\section*{How does a hexon braid Majorana modes when nothing moves?}

\textbf{Question.} A hexon is a superconducting island with six Majorana zero modes, described by Hermitian operators $\gamma_1,\dots,\gamma_6$ with $\{\gamma_j,\gamma_k\}=2\delta_{jk}$. I take the modes to be uncoupled and all other excitations to be frozen out. Any pair parity
\begin{equation}
P_{jk}=-i\gamma_j\gamma_k \qquad (j\neq k)
\end{equation}
can be measured projectively, with outcome $\pm1$. The island starts with $P_{12}=P_{34}=P_{56}=+1$, and modes 3 and 4 serve as an ancilla pair.

In my model each measurement takes an assumed time $\tau=1\,\mu\mathrm{s}$, with no idle time in between. Stray quasiparticles change the parity of the island as a Poisson process, independent of the measurements, with an assumed mean waiting time $T_p=100\,\mu\mathrm{s}$.

(a) How many ground states are there at fixed total parity?

(b) Which operator describes the exchange of two vortices carrying such modes, and how can parity measurements produce it in the hexon?

(c) Run I exchanges modes 2 and 5, then modes 1 and 2. Run II uses the opposite order. Both end with a measurement of $P_{25}$. Without stray quasiparticles, what is the probability of $+1$ in each run?

(d) How long does an undisturbed run take on average, and can the two orders still be told apart when the quasiparticles are included?

\bigskip
\textbf{Answer.} One consequence of the anticommutation relations is used throughout: each $P_{jk}$ squares to 1, and two pair parities anticommute if they share one mode and commute if they share none.

\subsection*{(a) Counting the ground states}

Combine $2n$ Majorana modes into $n$ ordinary fermions,
\begin{equation}
c_k=\tfrac12(\gamma_{2k-1}+i\gamma_{2k}),\qquad
P_{2k-1,2k}=1-2c_k^\dagger c_k .
\end{equation}
Occupying them costs no energy, so there are $2^n$ ground states. The total parity is $Q=P_{12}P_{34}\cdots P_{2n-1,2n}$. The operator $\gamma_1$ is unitary and anticommutes with $Q$, so it maps the even states one to one onto the odd states. Each sector therefore has dimension
\begin{equation}
D=2^{n-1}.
\end{equation}
For the hexon $n=3$ and $D=4$. Every $P_{jk}$ commutes with $Q$, so the measurements keep the island in its initial sector, $Q=+1$. Fixing the ancilla at $P_{34}=+1$ leaves the two states $P_{12}=P_{56}=\pm1$, which form one qubit.

\subsection*{(b) The exchange operator}

Take well-separated vortices with one zero mode each, and exchange vortices $i$ and $j$ adiabatically along paths that enclose no other vortex. Draw from each vortex a cut across which the phase of the order parameter jumps by $2\pi$, keeping the cuts of the other vortices clear of the paths. Electron operators carry half the phase of the order parameter, so a Majorana operator changes sign on crossing a cut.

During the exchange one of the two vortices crosses the cut of the other. Choose the sense of the exchange so that this is vortex $j$. The result is Ivanov's rule,
\begin{equation}\label{eq:rule}
\gamma_i\to\gamma_j,\qquad \gamma_j\to-\gamma_i ,
\end{equation}
with the other modes unchanged. My convention is that states go to $U|\psi\rangle$ and the arrow means $\gamma\to U\gamma U^\dagger$. Since $(\gamma_j\gamma_i)^2=-1$, the operator
\begin{equation}\label{eq:U}
U_{ij}=\exp\!\Big(\frac{\pi}{4}\gamma_j\gamma_i\Big)=\frac{1+\gamma_j\gamma_i}{\sqrt2}
\end{equation}
is unitary, with $U_{ij}^{-1}=(1-\gamma_j\gamma_i)/\sqrt2$ and $U_{ij}^2=\gamma_j\gamma_i$. The product $\gamma_j\gamma_i$ anticommutes with $\gamma_i$ and $\gamma_j$ and commutes with the other modes. Hence
\begin{equation}
U_{ij}\gamma_iU_{ij}^\dagger=U_{ij}^2\gamma_i=\gamma_j,\qquad
U_{ij}\gamma_jU_{ij}^\dagger=U_{ij}^2\gamma_j=-\gamma_i ,
\end{equation}
which is \eqref{eq:rule}. The $\gamma$'s generate all operators on the $2^n$ states, so the rule fixes $U_{ij}$ up to a phase.

\textbf{The same operator from measurements.} To exchange two modes $a,b$ from the set $\{1,2,5,6\}$, define
\begin{equation}
A=P_{3a},\qquad B=P_{3b},\qquad C=P_{34}.
\end{equation}
These anticommute in pairs, and $BA=\gamma_b\gamma_a$. Write $E_X^s=(1+sX)/2$ for the projector onto outcome $s$ of a parity $X$. Start from a state $|\psi\rangle$ with $C=+1$ and measure $A$, then $B$, with outcomes $s_1,s_2$. The unnormalised state is
\begin{equation}
E_B^{s_2}E_A^{s_1}|\psi\rangle
=\tfrac14(1+s_1s_2\gamma_b\gamma_a)|\psi\rangle
+\tfrac14(s_1A+s_2B)|\psi\rangle .
\end{equation}
The first term has $C=+1$ and the second has $C=-1$. A third measurement, of $C$, with outcome $+1$ therefore selects the first term:
\begin{equation}\label{eq:meas}
E_C^{+}E_B^{s_2}E_A^{s_1}|\psi\rangle=\frac{1}{2\sqrt2}\,U_{ab}^{\,s_1s_2}|\psi\rangle .
\end{equation}
Each such history has probability $1/8$. Equal outcomes $s_1=s_2$ give the exchange $U_{ab}$, opposite outcomes give its inverse, and the ancilla is back in its initial state.

\textbf{Repairing a wrong outcome.} Let $X|\phi\rangle=x|\phi\rangle$, and measure a parity $Y$ that anticommutes with $X$. Then $\langle Y\rangle=\langle XYX\rangle=-\langle Y\rangle=0$, so each outcome has probability $1/2$. Suppose you want $y$ and get $-y$. Measure $X$ again, with outcome $x'$, and then retry $Y$. From $XE_Y^{-y}=E_Y^{y}X$ it follows that
\begin{equation}
\begin{aligned}
E_Y^{y}E_X^{x'}E_Y^{-y}|\phi\rangle&=\tfrac12\,xx'\,E_Y^{y}|\phi\rangle,\\
E_Y^{-y}E_X^{x'}E_Y^{-y}|\phi\rangle&=\tfrac12\,E_Y^{-y}|\phi\rangle .
\end{aligned}
\end{equation}
A successful retry gives, up to a sign, the state that immediate success would have given. A failed retry restores the state after the first failure. You can thus force the outcome by repeating, with success probability $1/2$ per attempt.

The protocol for $U_{ab}$ has three steps: measure $A$ and accept either outcome; force $s_2=s_1$, using $(X,Y)=(A,B)$; force $C=+1$, using $(X,Y)=(B,C)$.

\subsection*{(c) The order matters}

For distinct $i,j,k$, equation \eqref{eq:U} gives
\begin{equation}
[U_{ij},U_{jk}]=\tfrac12[\gamma_j\gamma_i,\gamma_k\gamma_j]=\gamma_i\gamma_k\neq0 ,
\end{equation}
so exchanges that share one mode do not commute.

To find the final states, note that $U$ turns a state with $P=+1$ into one with $UPU^\dagger=+1$. Applying \eqref{eq:rule} to the initial parity $P_{12}$ gives
\begin{equation}
\begin{aligned}
\text{run I:}&\quad P_{12}\xrightarrow{\;U_{25}\;}P_{15}\xrightarrow{\;U_{12}\;}P_{25},\\
\text{run II:}&\quad P_{12}\xrightarrow{\;U_{12}\;}P_{12}\xrightarrow{\;U_{25}\;}P_{15}.
\end{aligned}
\end{equation}
Run I ends with $P_{25}=+1$. Run II ends with $P_{15}=+1$, and $P_{15}$ anticommutes with $P_{25}$. The probabilities of reading $P_{25}=+1$ are therefore
\begin{equation}\label{eq:ideal}
p_{\mathrm I}=1,\qquad p_{\mathrm{II}}=\tfrac12 .
\end{equation}

\subsection*{(d) Duration and stray quasiparticles}

A forced step succeeds at attempt $k$ with probability $2^{-k}$, having used $2k-1$ measurements. Its mean number of measurements is $\sum_{k\ge1}(2k-1)2^{-k}=3$. A run contains four independent forced steps and three single measurements, namely the first step of each exchange and the final readout. The total number $N$ of measurements has mean $\langle N\rangle=4\cdot3+3=15$, so the mean duration is
\begin{equation}
\langle t\rangle=\langle N\rangle\,\tau=15\times1\,\mu\mathrm{s}=15\,\mu\mathrm{s}.
\end{equation}

The probability that no quasiparticle event occurs during one measurement is
\begin{equation}
z=e^{-\tau/T_p}=\exp\!\big[-(1\,\mu\mathrm{s})/(100\,\mu\mathrm{s})\big]=0.9900.
\end{equation}
A forced step is undisturbed with probability $\sum_{k\ge1}2^{-k}z^{2k-1}=z/(2-z^2)$. The whole run is then undisturbed with probability
\begin{equation}\label{eq:S}
S=z^3\Big(\frac{z}{2-z^2}\Big)^{4}=\frac{z^7}{(2-z^2)^4}=0.862.
\end{equation}

Undisturbed runs obey \eqref{eq:ideal}, however many retries they contain. The remaining fraction $1-S$ contributes between $0$ and $1-S$ to the probability of reading $+1$, whatever the quasiparticles do to the state. With quasiparticles included, therefore,
\begin{equation}
p_{\mathrm I}\ge S=0.862,\qquad
p_{\mathrm{II}}\le\frac S2+(1-S)=0.569.
\end{equation}
These bounds are separated when $S>2/3$. Since $S$ increases with $T_p$, solving \eqref{eq:S} numerically for $S=2/3$ gives the sufficient condition
\begin{equation}
T_p>36.0\,\tau=36.0\,\mu\mathrm{s}.
\end{equation}
The assumed $T_p=100\,\mu\mathrm{s}$ meets it. In this model the two orders of exchange remain distinguishable, with $p_{\mathrm I}-p_{\mathrm{II}}\ge 3S/2-1=0.293$.

The plot below shows the lower bound $S$ on $p_{\mathrm I}$ and the upper bound $1-S/2$ on $p_{\mathrm{II}}$ against $T_p$, at fixed $\tau=1\,\mu\mathrm{s}$. The bounds cross at $T_p=36.0\,\mu\mathrm{s}$, and for shorter waiting times they no longer guarantee that the two runs differ. For longer ones a gap opens between them, and they approach the ideal values $1$ and $1/2$.

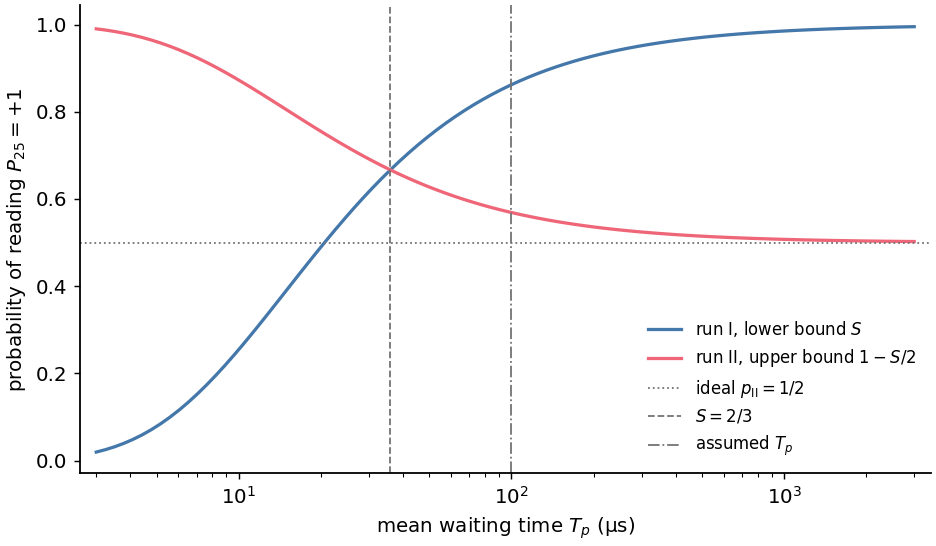

